## Edge log-slope and dose latitude on a backscattered background

Backscattered electrons add a nearly level background to the energy deposited at a feature edge. The background raises the energy without steepening the edge, so it lowers the logarithmic slope and makes the printed width more sensitive to dose.

### Model and conventions

All features are long in the $y$ direction. The energy deposited in the resist by a point exposure is described by two Gaussians,

$$
f(r)=\frac{1}{\pi\alpha^2}e^{-r^2/\alpha^2}+\frac{\eta}{\pi\beta^2}e^{-r^2/\beta^2},\qquad \alpha\ll\beta .
$$

Here $\alpha$ is the forward range, $\beta$ the backscatter range, and $\eta$ the ratio of backscattered to forward deposited energy. The normalisation is such that a large, fully exposed area at dose $D$ receives the forward energy $D$ and the backscattered energy $\eta D$. Energies and doses therefore share one unit.

Integration over $y$ gives the line-spread function

$$
g(x)=G_\alpha(x)+\eta\,G_\beta(x),\qquad G_s(x)=\frac{e^{-x^2/s^2}}{\sqrt{\pi}\,s}.
$$

The written pattern is $p(x)$, equal to 1 where exposed and 0 elsewhere. All exposed parts have the same dose $D$, and energies add linearly:

$$
E(x)=D\,e(x),\qquad e(x)=\int_{-\infty}^{\infty}p(x')\,g(x-x')\,dx' .
$$

A line of written width $w$ occupies $|x|<w/2$. Its nearest neighbours, if there are any, begin at a distance $g_0$ from its edges. The neighbourhood is symmetric about the line. The premises on lengths are $\alpha\ll w\ll\beta$ and $\alpha\ll g_0$: the line is wide, and isolated, on the scale of forward scattering.

The background density is the backscatter-weighted coverage,

$$
\rho(x)=\int_{-\infty}^{\infty}p(x')\,G_\beta(x-x')\,dx',\qquad \rho\equiv\rho(w/2).
$$

It includes the line itself. If nothing else is written, its value is

$$
\rho_s=\int_0^w G_\beta(t)\,dt=\tfrac12\operatorname{erf}\!\left(\frac{w}{\beta}\right).
$$

The slope of $\rho(x)$ has a simple bound. The derivative $G_\beta'$ has one positive and one negative lobe, each of area $G_\beta(0)$. Since $0\le p\le1$,

$$
|\rho'(x)|\le \frac{1}{\sqrt{\pi}\,\beta}.
$$

The resist has a sharp threshold $E_{\rm th}$. The printed width CD is the width of the region around the line in which $E>E_{\rm th}$. The dose-to-size $D_0$ places each printed edge at the written edge, where the forward energy is half its full level.

**Result.** To leading order in $\alpha/w$, $\alpha/g_0$ and $\eta\alpha/\beta$, at the written edge and at $D=D_0$,

$$
\boxed{\left|\frac{d\ln E}{dx}\right|=\frac{2}{\sqrt{\pi}\,\alpha(1+2\eta\rho)},\qquad
\frac{d\,\mathrm{CD}}{d\ln D}=\sqrt{\pi}\,\alpha(1+2\eta\rho)}
$$

The second derivative is taken with the dose of the line and of its whole neighbourhood scaled by one factor.

### First derivation: the edge in real space

Let $s=x-w/2$ be the distance outward from the right-hand edge. Because $w\gg\alpha$ and $g_0\gg\alpha$, the forward term sees an exposed half-plane $s'<0$ and an unexposed half-plane $s'>0$. Its energy is

$$
D\int_{-\infty}^{0}G_\alpha(s-s')\,ds'
=D\int_s^{\infty}G_\alpha(t)\,dt
=\frac D2\operatorname{erfc}\!\left(\frac{s}{\alpha}\right),
$$

where $t=s-s'$. Adding the background gives

$$
E(s)=D\left[\tfrac12\operatorname{erfc}\!\left(\frac{s}{\alpha}\right)+\eta\rho(s)\right].
$$

At the written edge $\operatorname{erfc}(0)=1$, so

$$
E(0)=\frac D2(1+2\eta\rho).
$$

The derivative at the same point is

$$
E'(0)=D\left[-\frac{1}{\sqrt{\pi}\,\alpha}+\eta\rho'\right].
$$

By the bound on $\rho'$, the second term is at most the fraction $\eta\alpha/\beta$ of the first. To leading order it drops out, and division gives

$$
\left|\frac{d\ln E}{dx}\right|=\frac{|E'(0)|}{E(0)}
=\frac{2}{\sqrt{\pi}\,\alpha(1+2\eta\rho)} .
$$

For the dose latitude, follow the printed edge $s(D)$, defined by $E(s,D)=E_{\rm th}$. Since $E$ is proportional to $D$ at fixed position, $\partial\ln E/\partial\ln D=1$. Differentiating the logarithm of the threshold condition gives

$$
1+\frac{\partial\ln E}{\partial s}\,\frac{ds}{d\ln D}=0 .
$$

The slope $\partial\ln E/\partial s$ is negative, so the edge moves outward as the dose rises:

$$
\frac{ds}{d\ln D}=\frac{\sqrt{\pi}\,\alpha}{2}(1+2\eta\rho).
$$

By symmetry the left-hand edge moves outward by the same amount. The width changes by twice the displacement of one edge, which gives the second boxed formula.

### Second derivation: transfer function and width functional

Use the convention $\tilde f(k)=\int f(x)e^{-ikx}dx$. The forward transfer function is

$$
M(k)=\tilde G_\alpha(k)=e^{-\alpha^2k^2/4},
$$

and the spectrum of the line is $2\sin(kw/2)/k$. The forward energy of the line, per unit dose, is therefore

$$
F(x)=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,\frac{2\sin(kw/2)}{k}\cos(kx)\,M(k).
$$

**Level at the edge.** At $x=w/2$ the double-angle formula gives

$$
F(w/2)=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,\frac{\sin(kw)}{k}\,M(k).
$$

For $w\gg\alpha$ the factor $\sin(kw)/k$ acts on the smooth function $M$ as $\pi\delta(k)$. Hence $F(w/2)\to M(0)/2=1/2$.

**Slope at the edge.** Differentiation of $F$ followed by $2\sin^2(kw/2)=1-\cos(kw)$ gives

$$
-F'(w/2)=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,[1-\cos(kw)]\,M(k).
$$

The oscillating part vanishes for $w\gg\alpha$ by the Riemann–Lebesgue lemma. What remains is the area under the transfer function:

$$
-F'(w/2)\to\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,e^{-\alpha^2k^2/4}
=\frac{1}{\sqrt{\pi}\,\alpha}.
$$

**Neighbours.** Consider one neighbour whose two edges lie at distances $d_1<d_2$ from the edge under study. Its forward contribution is

$$
\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,\frac{\sin(kd_2)-\sin(kd_1)}{k}\,M(k)\to\tfrac12-\tfrac12=0,
$$

because $d_1$ and $d_2$ are both much larger than $\alpha$. Its contribution to the slope contains $\cos(kd_1)$ and $\cos(kd_2)$ in place of the sines divided by $k$, and vanishes by the same lemma. A finite number of neighbours thus acts through backscatter, which contributes $\eta\rho$ to the level and, to leading order, nothing to the slope. Therefore

$$
e(w/2)=\tfrac12+\eta\rho,\qquad |e'(w/2)|=\frac{1}{\sqrt{\pi}\,\alpha},
$$

and their ratio is the first boxed formula.

**Width as a functional.** Instead of following an edge, write the width as the measure of the region above threshold:

$$
\mathrm{CD}(D)=\int_{\mathcal C}\Theta\big(D\,e(x)-E_{\rm th}\big)\,dx .
$$

The interval $\mathcal C$ contains the line and extends beyond each edge by a length that is much larger than $\alpha$, much smaller than $\beta$, and short of the neighbours. Differentiation under the integral gives

$$
\frac{d\,\mathrm{CD}}{d\ln D}
=\int_{\mathcal C}D\,e(x)\,\delta\big(D\,e(x)-E_{\rm th}\big)\,dx
=\sum_i\frac{e(x_i)}{|e'(x_i)|},
$$

where the sum runs over the threshold crossings. Inside the line the level per unit dose is $1+\eta\rho$, outside it is $\eta\rho$, and the threshold at $D_0$ lies midway between them. At a displacement $s$ from an edge the forward slope has magnitude $e^{-s^2/\alpha^2}/(\sqrt{\pi}\,\alpha)$ and one sign, so each edge supplies one crossing. The two equal terms give

$$
\frac{d\,\mathrm{CD}}{d\ln D}
=2\left(\tfrac12+\eta\rho\right)\sqrt{\pi}\,\alpha
=\sqrt{\pi}\,\alpha(1+2\eta\rho).
$$

### What each route assumes

Both routes assume linear addition of energy, a fixed sharp threshold, the stated separation of lengths, a symmetric neighbourhood and a common dose factor. Both take the bound on $\rho'$ from the model section.

The first route replaces the line by a half-plane and uses the explicit Gaussian edge profile. For the latitude it needs a differentiable edge position, which the nonzero slope at the edge guarantees through the implicit function theorem.

The second route keeps both edges of the line and takes the limit in the Fourier integrals. It assumes a finite number of neighbours. Its edge level uses the smoothness of $M$ and $M(0)=1$; its edge slope uses the integrability of $M$. The Gaussian form enters in the final slope integral and in the count of crossings. The width functional needs a nonzero slope at each crossing.

### An isolated line on a model quartz mask

Take a line of written width 400 nm, exposed at 50 keV on a model quartz mask. The assumed scattering parameters are $\alpha=$ 30 nm, $\beta=$ 9000 nm and $\eta=$ 0.6. The results below belong to this model.

With nothing else written, the line has $\rho_s=$ 0.0251. The other rows of the table place the same line in symmetric surroundings that raise $\rho$ to the stated value. The last column is the first-order width change for a 1% change of the common dose.

| $\rho$ | $\lvert d\ln E/dx\rvert$ (nm$^{-1}$) | $d\,\mathrm{CD}/d\ln D$ (nm) | Width change per 1% (nm) |
|---|---|---|---|
| 0.0251 (line alone) | 0.0365 | 54.8 | 0.548 |
| 0.25 | 0.0289 | 69.1 | 0.691 |
| 0.5 | 0.0235 | 85.1 | 0.851 |
| 0.75 | 0.0198 | 101 | 1.01 |

The bound $\eta\alpha/\beta$ on the relative contribution of the background to the edge slope is 0.00200 here.

### Which dose is scaled

The common factor matters. Suppose that the line dose $D_L$ varies while the neighbours keep their dose $D_N$. The energy at the right-hand edge is then

$$
E(s)=D_L\left[\tfrac12\operatorname{erfc}\!\left(\frac{s}{\alpha}\right)+\eta\rho_s\right]+D_N\,\eta(\rho-\rho_s).
$$

At $D_L=D_N=D_0$ the derivative with respect to $\ln D_L$ is $D_0(\tfrac12+\eta\rho_s)$, while the magnitude of the spatial slope is still $D_0/(\sqrt{\pi}\,\alpha)$. Dividing and counting two edges gives

$$
\frac{\partial\,\mathrm{CD}}{\partial\ln D_L}=\sqrt{\pi}\,\alpha(1+2\eta\rho_s).
$$

For the model line at $\rho=$ 0.5, this is 54.8 nm, against 85.1 nm when the whole neighbourhood is scaled.

The dose-to-size follows from the edge level:

$$
D_0=\frac{2E_{\rm th}}{1+2\eta\rho}.
$$

A denser background thus calls for a lower common dose. This restores the width but not the log-slope, because a common dose factor cancels from $d\ln E/dx$.

### Finite dose changes

With $\rho$ constant across the edge, the threshold condition can be solved for any common dose between the limits found below. Setting $E(s)=E_{\rm th}=D_0(1+2\eta\rho)/2$ and using $\operatorname{erfc}=1-\operatorname{erf}$ gives

$$
\operatorname{erf}\!\left(\frac{s}{\alpha}\right)=(1+2\eta\rho)\left(1-\frac{D_0}{D}\right),\qquad \mathrm{CD}=w+2s .
$$

For small $\ln(D/D_0)$ the left side is $2s/(\sqrt{\pi}\,\alpha)$ and the right side is $(1+2\eta\rho)\ln(D/D_0)$, which recovers the boxed latitude.

At $\rho=$ 0.5, an overdose of 10% widens the model line by 7.78 nm, and an underdose of 10% narrows it by 9.53 nm. The underdose has the larger effect because $|1-D_0/D|$ is larger for it.

The printed width responds more strongly to dose on the denser background, and away from $D_0$ each full curve falls below its first-order line, further on the underdose side. The curves show $\mathrm{CD}-w$ against $\ln(D/D_0)$ for the model line alone and at $\rho=$ 0.5, with $w=$ 400 nm, $\alpha=$ 30 nm, $\beta=$ 9000 nm and $\eta=$ 0.6 held fixed. Each dose is relative to the dose-to-size for its own background, and the straight lines have the slopes given by the boxed latitude.

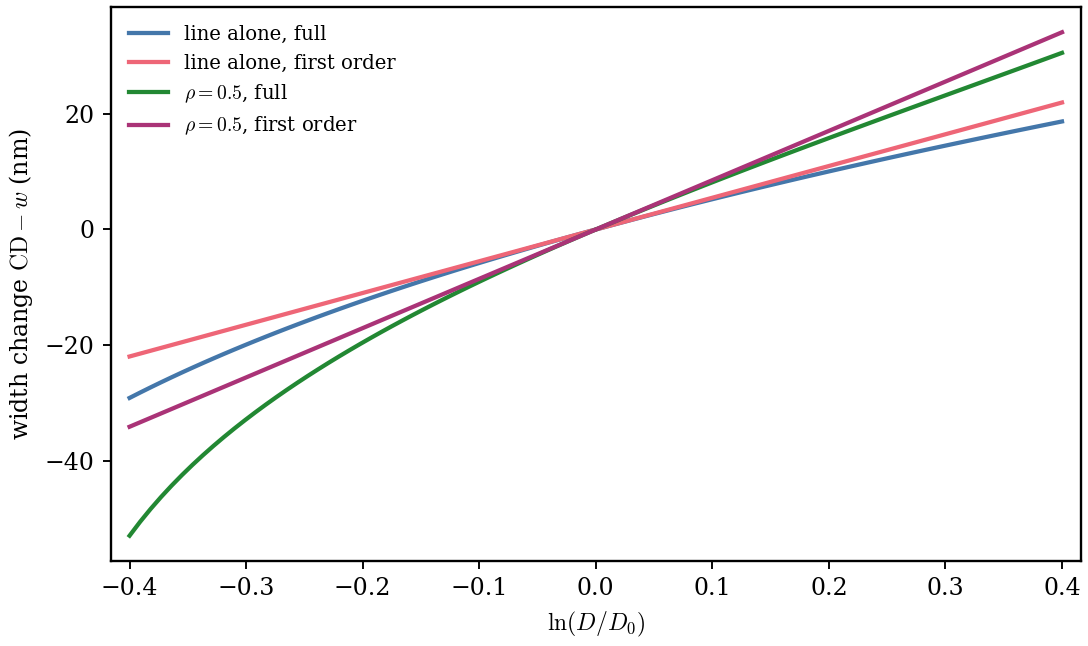

The argument of the inverse error function must lie between $-1$ and 1. This bounds the dose:

$$
\frac{1+2\eta\rho}{2+2\eta\rho}<\frac{D}{D_0}<\frac{1+2\eta\rho}{2\eta\rho}.
$$

At the lower limit the interior level $D(1+\eta\rho)$ falls to the threshold and the line is lost. At the upper limit the background $D\eta\rho$ reaches the threshold by itself and the edge is lost. For the model line at $\rho=$ 0.5, the limits of $D/D_0$ are 0.615 and 2.67.